# Weyl ordering of the quartic term of a transmon

## Problem

A transmon is a capacitance $C$ in parallel with a Josephson junction of critical current $I_c$. Its coordinate $X$ is the flux across the junction, measured in webers, and its conjugate momentum $P$ is the charge on the capacitor, measured in coulombs, with $[X,P]=i\hbar$. With $e$ the elementary charge, the Hamiltonian is

$$
H=\frac{P^2}{2C}-E_J\cos\frac{X}{\phi_r},\qquad \phi_r=\frac{\hbar}{2e},\qquad E_J=\phi_r I_c .
$$

Consider a model circuit with the assumed values $C=$ 65 fF and $I_c=$ 30 nA, and adopt three premises. The flux ranges over the whole real line. The cosine is replaced by its Taylor polynomial of fourth degree, and the constant $-E_J$ is dropped. Energy levels are defined by first-order perturbation theory in the quartic term. The Hamiltonian is then $H_0+V$, with

$$
H_0=\frac{P^2}{2C}+\frac{X^2}{2L},\qquad V=-\lambda X^4,\qquad L=\frac{\phi_r^2}{E_J},\qquad \lambda=\frac{E_J}{4!\,\phi_r^4}. \tag{1}
$$

Capital letters $X,P$ denote operators, and $x,p$ denote the corresponding phase-space variables. The Weyl correspondence is the linear map $\mathrm{Op}$ from functions to operators fixed by

$$
\mathrm{Op}\big[e^{i(ux+vp)}\big]=e^{i(uX+vP)}, \tag{2}
$$

where the real parameters $u$ and $v$ have the units of inverse flux and inverse charge. It extends to polynomials by differentiation at $u=v=0$ and to other functions by Fourier superposition. If $A=\mathrm{Op}[A_W]$, the function $A_W(x,p)$ is called the Weyl symbol of $A$.

**(a)** Derive McCoy's formula for $\mathrm{Op}[x^mp^n]$, and express $\mathrm{Tr}(\rho A)$ as a phase-space integral for a density operator $\rho$.

**(b)** Find the symbols of the number operator $a^\dagger a$ of $H_0$ and of $H_0^2$.

**(c)** Find the symbol of the part of $V$ that conserves the excitation number, and convert it into an operator with McCoy's formula. Compute the shift of the ground level and the two lowest transition frequencies. Compare with the results of replacing $x^2p^2$ by $\tfrac12(X^2P^2+P^2X^2)$, and with those of normal ordering.

**(d)** The circuit is prepared in the Gibbs state of $H_0$ at $T=$ 150 mK. Find its Wigner function, and use it to compute the mean excitation number, the mean quartic energy and the standard deviation of $H_0$.

## Solution

### Scales of the circuit

Define the angular frequency, the impedance and the charging energy by

$$
\omega=\frac{1}{\sqrt{LC}},\qquad Z=\sqrt{\frac LC},\qquad E_C=\frac{e^2}{2C},
$$

so that $1/L=\omega/Z$ and $1/C=\omega Z$. The annihilation operator and its phase-space counterpart are

$$
a=\frac{X+iZP}{\sqrt{2\hbar Z}},\qquad \alpha=\frac{x+iZp}{\sqrt{2\hbar Z}} .
$$

Both are dimensionless, because $ZP$ is a flux and $\hbar Z$ is a flux squared. The canonical commutator gives $[a,a^\dagger]=1$. With $N=a^\dagger a$, whose eigenstates are $|j\rangle$ for $j=0,1,2,\dots$, it also gives

$$
X^2+Z^2P^2=\hbar Z\,(2N+1),\qquad H_0=\hbar\omega\left(N+\tfrac12\right). \tag{3}
$$

Substituting $E_J=\phi_r^2/L$ and $\phi_r=\hbar/2e$ into the quartic coefficient yields $\lambda=e^2/(6L\hbar^2)$. Since $Z^2=L/C$, the energy scale of the quartic term is

$$
\lambda(\hbar Z)^2=\frac{e^2}{6C}=\frac{E_C}{3}. \tag{4}
$$

With $h=2\pi\hbar$, the data give the following values for the model circuit.

| Quantity | Value |
|---|---|
| $\phi_r$ | 3.29 × 10⁻¹⁶ Wb |
| $L=\phi_r/I_c$ | 11.0 nH |
| $Z$ | 411 Ω |
| $f_0=\omega/2\pi$ | 5.960 GHz |
| $E_J/h$ | 14.9 GHz |
| $E_C/h$ | 298 MHz |
| $\lambda$ | 3.51 × 10³⁷ J/Wb⁴ |
| $\hbar Z$ | 4.33 × 10⁻³² Wb² |

The last two entries give $\lambda(\hbar Z)^2=$ 6.58 × 10⁻²⁶ J, which is one third of $E_C=$ 1.97 × 10⁻²⁵ J, as (4) requires. The dimensionless parameter of the perturbation expansion is $E_C/\hbar\omega=$ 0.0500.

### (a) McCoy's formula and the trace formula

Comparing the terms of total degree $r$ in $u$ and $v$ on the two sides of (2) gives

$$
\mathrm{Op}\big[(ux+vp)^r\big]=(uX+vP)^r . \tag{5}
$$

The coefficient of $u^mv^n$, with $r=m+n$, shows that $\mathrm{Op}[x^mp^n]$ is the average of all distinct orderings of $m$ factors $X$ and $n$ factors $P$. To reduce this average to $m+1$ terms, we factor the exponential.

For two operators $A$ and $B$ whose commutator is a multiple of the identity, the Baker–Campbell–Hausdorff formula reads $e^Ae^B=e^{A+B+[A,B]/2}$. Applying it twice gives $e^{A/2}e^Be^{A/2}=e^{A+B}$, because the two commutator terms, $[A,B]/4$ and $[B,A]/4$, cancel. With $A=iuX$ and $B=ivP$,

$$
e^{i(uX+vP)}=e^{iuX/2}\,e^{ivP}\,e^{iuX/2}. \tag{6}
$$

The monomial $x^mp^n$ results from applying $(-i\partial_u)^m(-i\partial_v)^n$ to $e^{i(ux+vp)}$ at $u=v=0$. Apply the same derivatives to the right side of (6). The $v$ derivatives act on the middle factor and produce $P^n$. Each $u$ derivative brings down $X/2$ either on the left or on the right, and by the Leibniz rule there are $\binom mk$ ways of placing $k$ of these factors on the left. The result is **McCoy's formula**,

$$
\boxed{\;\mathrm{Op}[x^mp^n]=\frac1{2^m}\sum_{k=0}^{m}\binom mk X^k P^n X^{m-k}\;} \tag{7}
$$

In particular $\mathrm{Op}[x^m]=X^m$ and $\mathrm{Op}[p^n]=P^n$, so the symbols of $H_0$ and $V$ follow from (1) by replacing $X,P$ with $x,p$.

The factorization (6) also gives the matrix elements between eigenstates of $X$. In the convention $P=-i\hbar\,\partial_x$, the translation operator acts as $e^{ivP}|x'\rangle=|x'-\hbar v\rangle$, and therefore

$$
\big\langle x+\tfrac y2\big|e^{i(uX+vP)}\big|x-\tfrac y2\big\rangle
=e^{iux}\,\delta(y+\hbar v)
=\int\frac{dp}{2\pi\hbar}\,e^{ipy/\hbar}\,e^{i(ux+vp)} .
$$

By linearity the same relation holds between any operator and its symbol. Together with its Fourier inverse it reads

$$
\big\langle x+\tfrac y2\big|A\big|x-\tfrac y2\big\rangle=\int\frac{dp}{2\pi\hbar}\,e^{ipy/\hbar}A_W(x,p), \tag{8}
$$

$$
A_W(x,p)=\int dy\,e^{-ipy/\hbar}\,\big\langle x+\tfrac y2\big|A\big|x-\tfrac y2\big\rangle . \tag{9}
$$

The Wigner function of a state is defined as $W=\rho_W/2\pi\hbar$. Let $A_W$ be a polynomial, and let the kernel of $\rho$ be smooth and rapidly decreasing, so that the integrals below converge. In the trace, change from the two arguments of the kernel to their mean $x$ and their difference $y$, a transformation with unit Jacobian:

$$
\mathrm{Tr}(\rho A)=\int dx\,dy\;\big\langle x-\tfrac y2\big|\rho\big|x+\tfrac y2\big\rangle\big\langle x+\tfrac y2\big|A\big|x-\tfrac y2\big\rangle .
$$

Insert (8) for the second factor and replace $y$ by $-y$. By (9), the integral over $y$ is then $\rho_W(x,p)$, which leaves the **trace formula**

$$
\boxed{\;\mathrm{Tr}(\rho A)=\int dx\,dp\;W(x,p)\,A_W(x,p)\;} \tag{10}
$$

The choice $A=1$ shows that $W$ integrates to one. The area element $dx\,dp$ has the unit Wb·C = J·s, so $W$ has the unit (J·s)⁻¹, and $A_W$ has the unit of $A$.

### (b) Symbols of the number operator and of the squared Hamiltonian

Introduce the dimensionless radial variable

$$
s=|\alpha|^2=\frac{x^2+Z^2p^2}{2\hbar Z}.
$$

The symbol of $H_0$ is $\mathcal H_0=p^2/2C+x^2/2L=\hbar\omega s$. Since $N=H_0/\hbar\omega-\tfrac12$ by (3), linearity gives

$$
(a^\dagger a)_W=|\alpha|^2-\tfrac12 . \tag{11}
$$

For $H_0^2$ we need the symbol of a product. Multiplying $A$ on the left by $X$ multiplies the kernel in (9) by $x+y/2$, and under the integral $y$ can be replaced by $i\hbar\,\partial_p$. Multiplying on the left by $P$ applies $-i\hbar(\tfrac12\partial_x+\partial_y)$ to the kernel, and an integration by parts turns $-i\hbar\,\partial_y$ into $p$. Hence

$$
(XA)_W=\Big(x+\frac{i\hbar}{2}\partial_p\Big)A_W,\qquad
(PA)_W=\Big(p-\frac{i\hbar}{2}\partial_x\Big)A_W .
$$

Using each rule twice, we obtain

$$
(H_0A)_W=\mathcal H_0A_W+\frac{i\hbar}{2}\Big(\frac xL\,\partial_p-\frac pC\,\partial_x\Big)A_W-\frac{\hbar^2}{8}\Big(\frac{\partial_x^2}{C}+\frac{\partial_p^2}{L}\Big)A_W .
$$

Now let the symbol be a function of the radial variable, $A_W=F(s)$, and denote derivatives with respect to $s$ by primes. Because $\partial_xs=x/\hbar Z$ and $\partial_ps=Zp/\hbar$, the term with first derivatives is proportional to $Z/L-1/(CZ)=\omega-\omega$ and vanishes. The second derivatives combine to

$$
\Big(\frac{\partial_x^2}{C}+\frac{\partial_p^2}{L}\Big)F=\frac{2\omega}{\hbar}\,(sF''+F').
$$

Left multiplication by $H_0$ therefore acts on such symbols as

$$
(H_0A)_W=\hbar\omega\Big[sF-\tfrac14\,(sF''+F')\Big]. \tag{12}
$$

For $A=H_0$ we have $F=\hbar\omega s$, so that

$$
(H_0^2)_W=(\hbar\omega)^2\Big(s^2-\tfrac14\Big)=\mathcal H_0^2-\frac{(\hbar\omega)^2}{4}. \tag{13}
$$

The symbol of the square thus lies below the square of the symbol by the constant $(\hbar\omega/2)^2$, where $\hbar\omega/2h=$ 2.98 GHz for the model circuit.

### (c) The number-conserving quartic term

The spectrum of $H_0$ is nondegenerate, so the first-order shift of level $j$ is $\langle j|V|j\rangle$. These diagonal elements are collected in the operator

$$
\bar V=\frac1{2\pi}\int_0^{2\pi}d\theta\;e^{i\theta N}Ve^{-i\theta N}.
$$

Indeed, the element of the integrand between $\langle j|$ and $|j'\rangle$ carries the phase $e^{i(j-j')\theta}$, whose average is one for $j=j'$ and zero otherwise. Thus $\bar V$ is the part of $V$ that commutes with $N$, and its eigenvalues are the level shifts.

From $e^{i\theta N}ae^{-i\theta N}=ae^{-i\theta}$ it follows that

$$
e^{i\theta N}X^4e^{-i\theta N}=(X\cos\theta+ZP\sin\theta)^4 .
$$

The right side is a power of a linear combination of $X$ and $P$. By (5) its symbol is $(x\cos\theta+Zp\sin\theta)^4$, so the average over $\theta$ can be carried out on this function of commuting variables. The averages of $\cos^4\theta$ and $\sin^4\theta$ are both $3/8$, that of $\cos^2\theta\sin^2\theta$ is $1/8$, and the terms odd in $\sin\theta$ average to zero. With the binomial coefficient 6 of the mixed term, and with (4), we find

$$
\bar V_W=-\frac{3\lambda}{8}\big(x^4+2Z^2x^2p^2+Z^4p^4\big)=-\frac{E_C}{2}\,|\alpha|^4 . \tag{14}
$$

The average has produced the mixed monomial $x^2p^2$. Its operator is given by McCoy's formula (7) with $m=n=2$:

$$
\mathrm{Op}[x^2p^2]=\tfrac14\big(X^2P^2+2XP^2X+P^2X^2\big).
$$

To eliminate the middle term, use $[X,P^2]=2i\hbar P$, which implies

$$
X^2P^2-2XP^2X+P^2X^2=\big[X,[X,P^2]\big]=-2\hbar^2 .
$$

It follows that

$$
\mathrm{Op}[x^2p^2]=\tfrac12\big(X^2P^2+P^2X^2\big)+\frac{\hbar^2}{2}. \tag{15}
$$

Every term here has the unit (Wb·C)² = (J·s)². When (15) is inserted into (14), the operator products complete a square, and the constant remains:

$$
\bar V=-\frac{3\lambda}{8}\Big[(X^2+Z^2P^2)^2+(\hbar Z)^2\Big].
$$

Equations (3) and (4) turn this into

$$
\bar V=-\frac{E_C}{8}\Big[(2N+1)^2+1\Big]=-\frac{E_C}{2}\Big(N^2+N+\tfrac12\Big). \tag{16}
$$

The product rule of part (b) leads to the same operator, since (13) states that $\mathrm{Op}[s^2]=(N+\tfrac12)^2+\tfrac14$.

For a check that uses no symbols, write $X=\sqrt{\hbar Z/2}\,(a+a^\dagger)$. The vector $(a+a^\dagger)^2|j\rangle$ has components along $|j-2\rangle$, $|j\rangle$ and $|j+2\rangle$, and its squared norm is

$$
j(j-1)+(2j+1)^2+(j+1)(j+2)=6j^2+6j+3 .
$$

Multiplication by $-\lambda(\hbar Z/2)^2=-E_C/12$ gives $\langle j|V|j\rangle=-\tfrac12E_C(j^2+j+\tfrac12)$, in agreement with (16).

To first order in $V$, the levels and the transition frequencies are therefore

$$
E_j=\hbar\omega\Big(j+\tfrac12\Big)-\frac{E_C}{2}\Big(j^2+j+\tfrac12\Big), \tag{17}
$$

$$
f_{j,j+1}=\frac{E_{j+1}-E_j}{h}=f_0-(j+1)\,\frac{E_C}{h}. \tag{18}
$$

The ground level moves by $-E_C/4$, which divided by $h$ is −74.5 MHz. The two lowest transitions lie at $f_{01}=$ 5.662 GHz and $f_{12}=$ 5.364 GHz. The anharmonicity is $f_{12}-f_{01}=-E_C/h=$ −298 MHz.

**Other orderings of the same function.** Replacing $x^2p^2$ in (14) by $\tfrac12(X^2P^2+P^2X^2)$ omits the constant in (15). This amounts to replacing $|\alpha|^4$ by $(N+\tfrac12)^2$, and it raises every level above (17) by $E_C/8$, corresponding to 37.3 MHz.

Normal ordering replaces $|\alpha|^4$ by $a^{\dagger2}a^2=N(N-1)$. In terms of this operator, (16) reads

$$
\bar V=-\frac{E_C}{2}\,a^{\dagger2}a^2-E_C\,a^\dagger a-\frac{E_C}{4}.
$$

Normal ordering of the function (14) keeps the first term and omits the other two. It therefore loses the shift of the ground level and raises every transition frequency by $E_C/h$. The three rules give the following numbers.

| Operator assigned to $\lvert\alpha\rvert^4$ | Ground-level shift divided by $h$ (MHz) | $f_{01}$ (GHz) | $f_{12}$ (GHz) |
|---|---|---|---|
| Weyl: $N^2+N+\tfrac12$ | −74.5 | 5.662 | 5.364 |
| Two-term symmetrization: $(N+\tfrac12)^2$ | −37.3 | 5.662 | 5.364 |
| Normal: $N(N-1)$ | 0 | 5.960 | 5.662 |

The anharmonicity is the same in all three rows, because the coefficient of $N^2$ is the same. The first row is the one that reproduces $\langle j|V|j\rangle$: the function (14) was obtained as a Weyl symbol, and the map that recovers its operator is (7).

### (d) Averages in the Gibbs state

Put $b=\hbar\omega/k_BT$, and let $F(s,b)$ be the symbol of $e^{-bH_0/\hbar\omega}$. This operator equals the identity at $b=0$, and differentiation with respect to $b$ multiplies it by $-H_0/\hbar\omega$. By (12), its symbol obeys

$$
\partial_bF=-sF+\tfrac14\,(sF''+F'),\qquad F(s,0)=1 .
$$

Insert $F=g(b)\,e^{-2\tau(b)s}$ and compare the terms proportional to $sF$ and to $F$:

$$
2\,\frac{d\tau}{db}=1-\tau^2,\qquad \frac1g\frac{dg}{db}=-\frac\tau2 .
$$

With $\tau(0)=0$ and $g(0)=1$, the solution is

$$
F(s,b)=\frac{\exp[-2s\tanh(b/2)]}{\cosh(b/2)} . \tag{19}
$$

In the polar coordinates defined by $\alpha=\sqrt s\,e^{i\vartheta}$, the area element is $dx\,dp=\hbar\,ds\,d\vartheta$. For a function of $s$, the integral with measure $dx\,dp/2\pi\hbar$ thus reduces to $\int_0^\infty ds$. The partition function is $\int_0^\infty F\,ds=1/[2\sinh(b/2)]$, which equals the sum $\sum_je^{-b(j+1/2)}$ over the levels of $H_0$. Dividing (19) by the partition function and by $2\pi\hbar$ gives

$$
W=\frac{e^{-2s/\nu}}{\pi\hbar\nu},\qquad \nu=\coth\frac b2,\qquad \int dx\,dp\;W s^k=k!\Big(\frac\nu2\Big)^k . \tag{20}
$$

At the given temperature $b=$ 1.907 and $\nu=$ 1.349, and the value of $W$ at the origin is 2.24 × 10³³ (J·s)⁻¹.

**Excitation number.** The trace formula (10), with the symbol (11) and the first moment in (20), gives

$$
\bar n=\langle a^\dagger a\rangle=\frac{\nu-1}{2}=\frac1{e^b-1},
$$

and numerically $\bar n=$ 0.174.

**Quartic energy.** Since $W$ does not depend on $\vartheta$, the symbol $-\lambda x^4$ can be replaced in (10) by its angular average (14). The second moment in (20) then yields

$$
\langle V\rangle=-\frac{E_C}{2}\cdot2\Big(\frac\nu2\Big)^2=-\frac{E_C}{4}\,\nu^2 . \tag{21}
$$

For the model circuit $\langle V\rangle=$ −8.98 × 10⁻²⁶ J, or $\langle V\rangle/h=$ −136 MHz. Of this, −74.5 MHz is the ground-state value, reached as $\nu\to1$, and −61.1 MHz is due to thermal excitation.

The same average can be taken over the level shifts in (17). The geometric distribution of $j$ in the Gibbs state has $\langle N^2\rangle=2\bar n^2+\bar n$, so that $\langle N^2+N+\tfrac12\rangle=2(\bar n+\tfrac12)^2=\nu^2/2$. Multiplying by $-E_C/2$ reproduces (21).

**Energy spread.** The mean of $H_0$ is $\hbar\omega\nu/2$, corresponding to 4.02 GHz. The mean of $H_0^2$ requires the symbol (13), and the variance is

$$
(\Delta H_0)^2=(\hbar\omega)^2\Big(\frac{\nu^2}{2}-\frac14-\frac{\nu^2}{4}\Big)=(\hbar\omega)^2\,\frac{\nu^2-1}{4}=(\hbar\omega)^2\,\bar n(\bar n+1). \tag{22}
$$

This gives $\Delta H_0=$ 1.79 × 10⁻²⁴ J, or $\Delta H_0/h=$ 2.70 GHz. Using $\mathcal H_0^2$ in place of the symbol of $H_0^2$ would give the larger value $\hbar\omega\nu/2$, which tends to $\hbar\omega/2$ as $T\to0$. The constant $-(\hbar\omega)^2/4$ in (13) makes the variance (22) vanish in this limit, as it must for an eigenstate of $H_0$.

The temperature $T$ is varied in the figure at fixed $f_0=$ 5.960 GHz, and the spread $\Delta H_0/h$ from (22) is compared with the value obtained from $\mathcal H_0^2$. On cooling, the first falls to zero, while the second levels off at $f_0/2=$ 2.98 GHz. On heating, they approach the classical value $k_BT/h$ from opposite sides, but at the given temperature they are still far apart, at 2.70 GHz and 4.02 GHz.

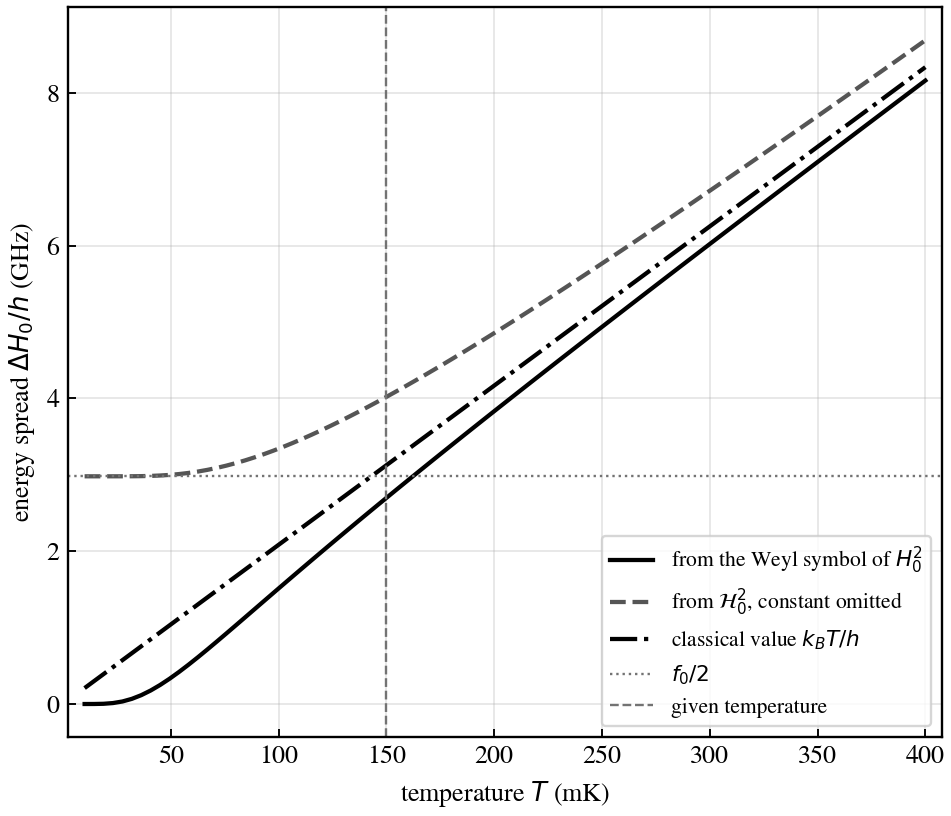

**The two lowest levels from their Wigner functions.** With $q=e^{-b}$, the operator $e^{-bH_0/\hbar\omega}$ is $\sum_jq^{j+1/2}|j\rangle\langle j|$. Equation (19) therefore generates the symbols $F_j$ of the projectors $|j\rangle\langle j|$:

$$
\sum_{j=0}^\infty q^jF_j(s)=\frac{2}{1+q}\exp\Big(-2s\,\frac{1-q}{1+q}\Big).
$$

The terms of order zero and one in $q$ are

$$
F_0=2e^{-2s},\qquad F_1=2(4s-1)\,e^{-2s}.
$$

The Wigner function $F_1/2\pi\hbar$ of the first excited state is negative for $s<1/4$, and (10) applies to it because the derivation made no assumption about the sign of $W$. The first moments $\int_0^\infty sF_j\,ds$ are $1/2$ and $3/2$, and the second moments $\int_0^\infty s^2F_j\,ds$ are $1/2$ and $5/2$. With (13), the variance of $H_0$ in units of $(\hbar\omega)^2$ is $\tfrac12-\tfrac14-\tfrac14=0$ in the ground state and $\tfrac52-\tfrac14-\tfrac94=0$ in the first excited state.

With (14), the same second moments give the level shifts $-E_C/4$ and $-5E_C/4$, corresponding to −74.5 MHz and −373 MHz. Their difference lowers the fundamental transition of the model circuit from $f_0=$ 5.960 GHz to $f_{01}=$ 5.662 GHz, the value obtained in (18) from McCoy's formula.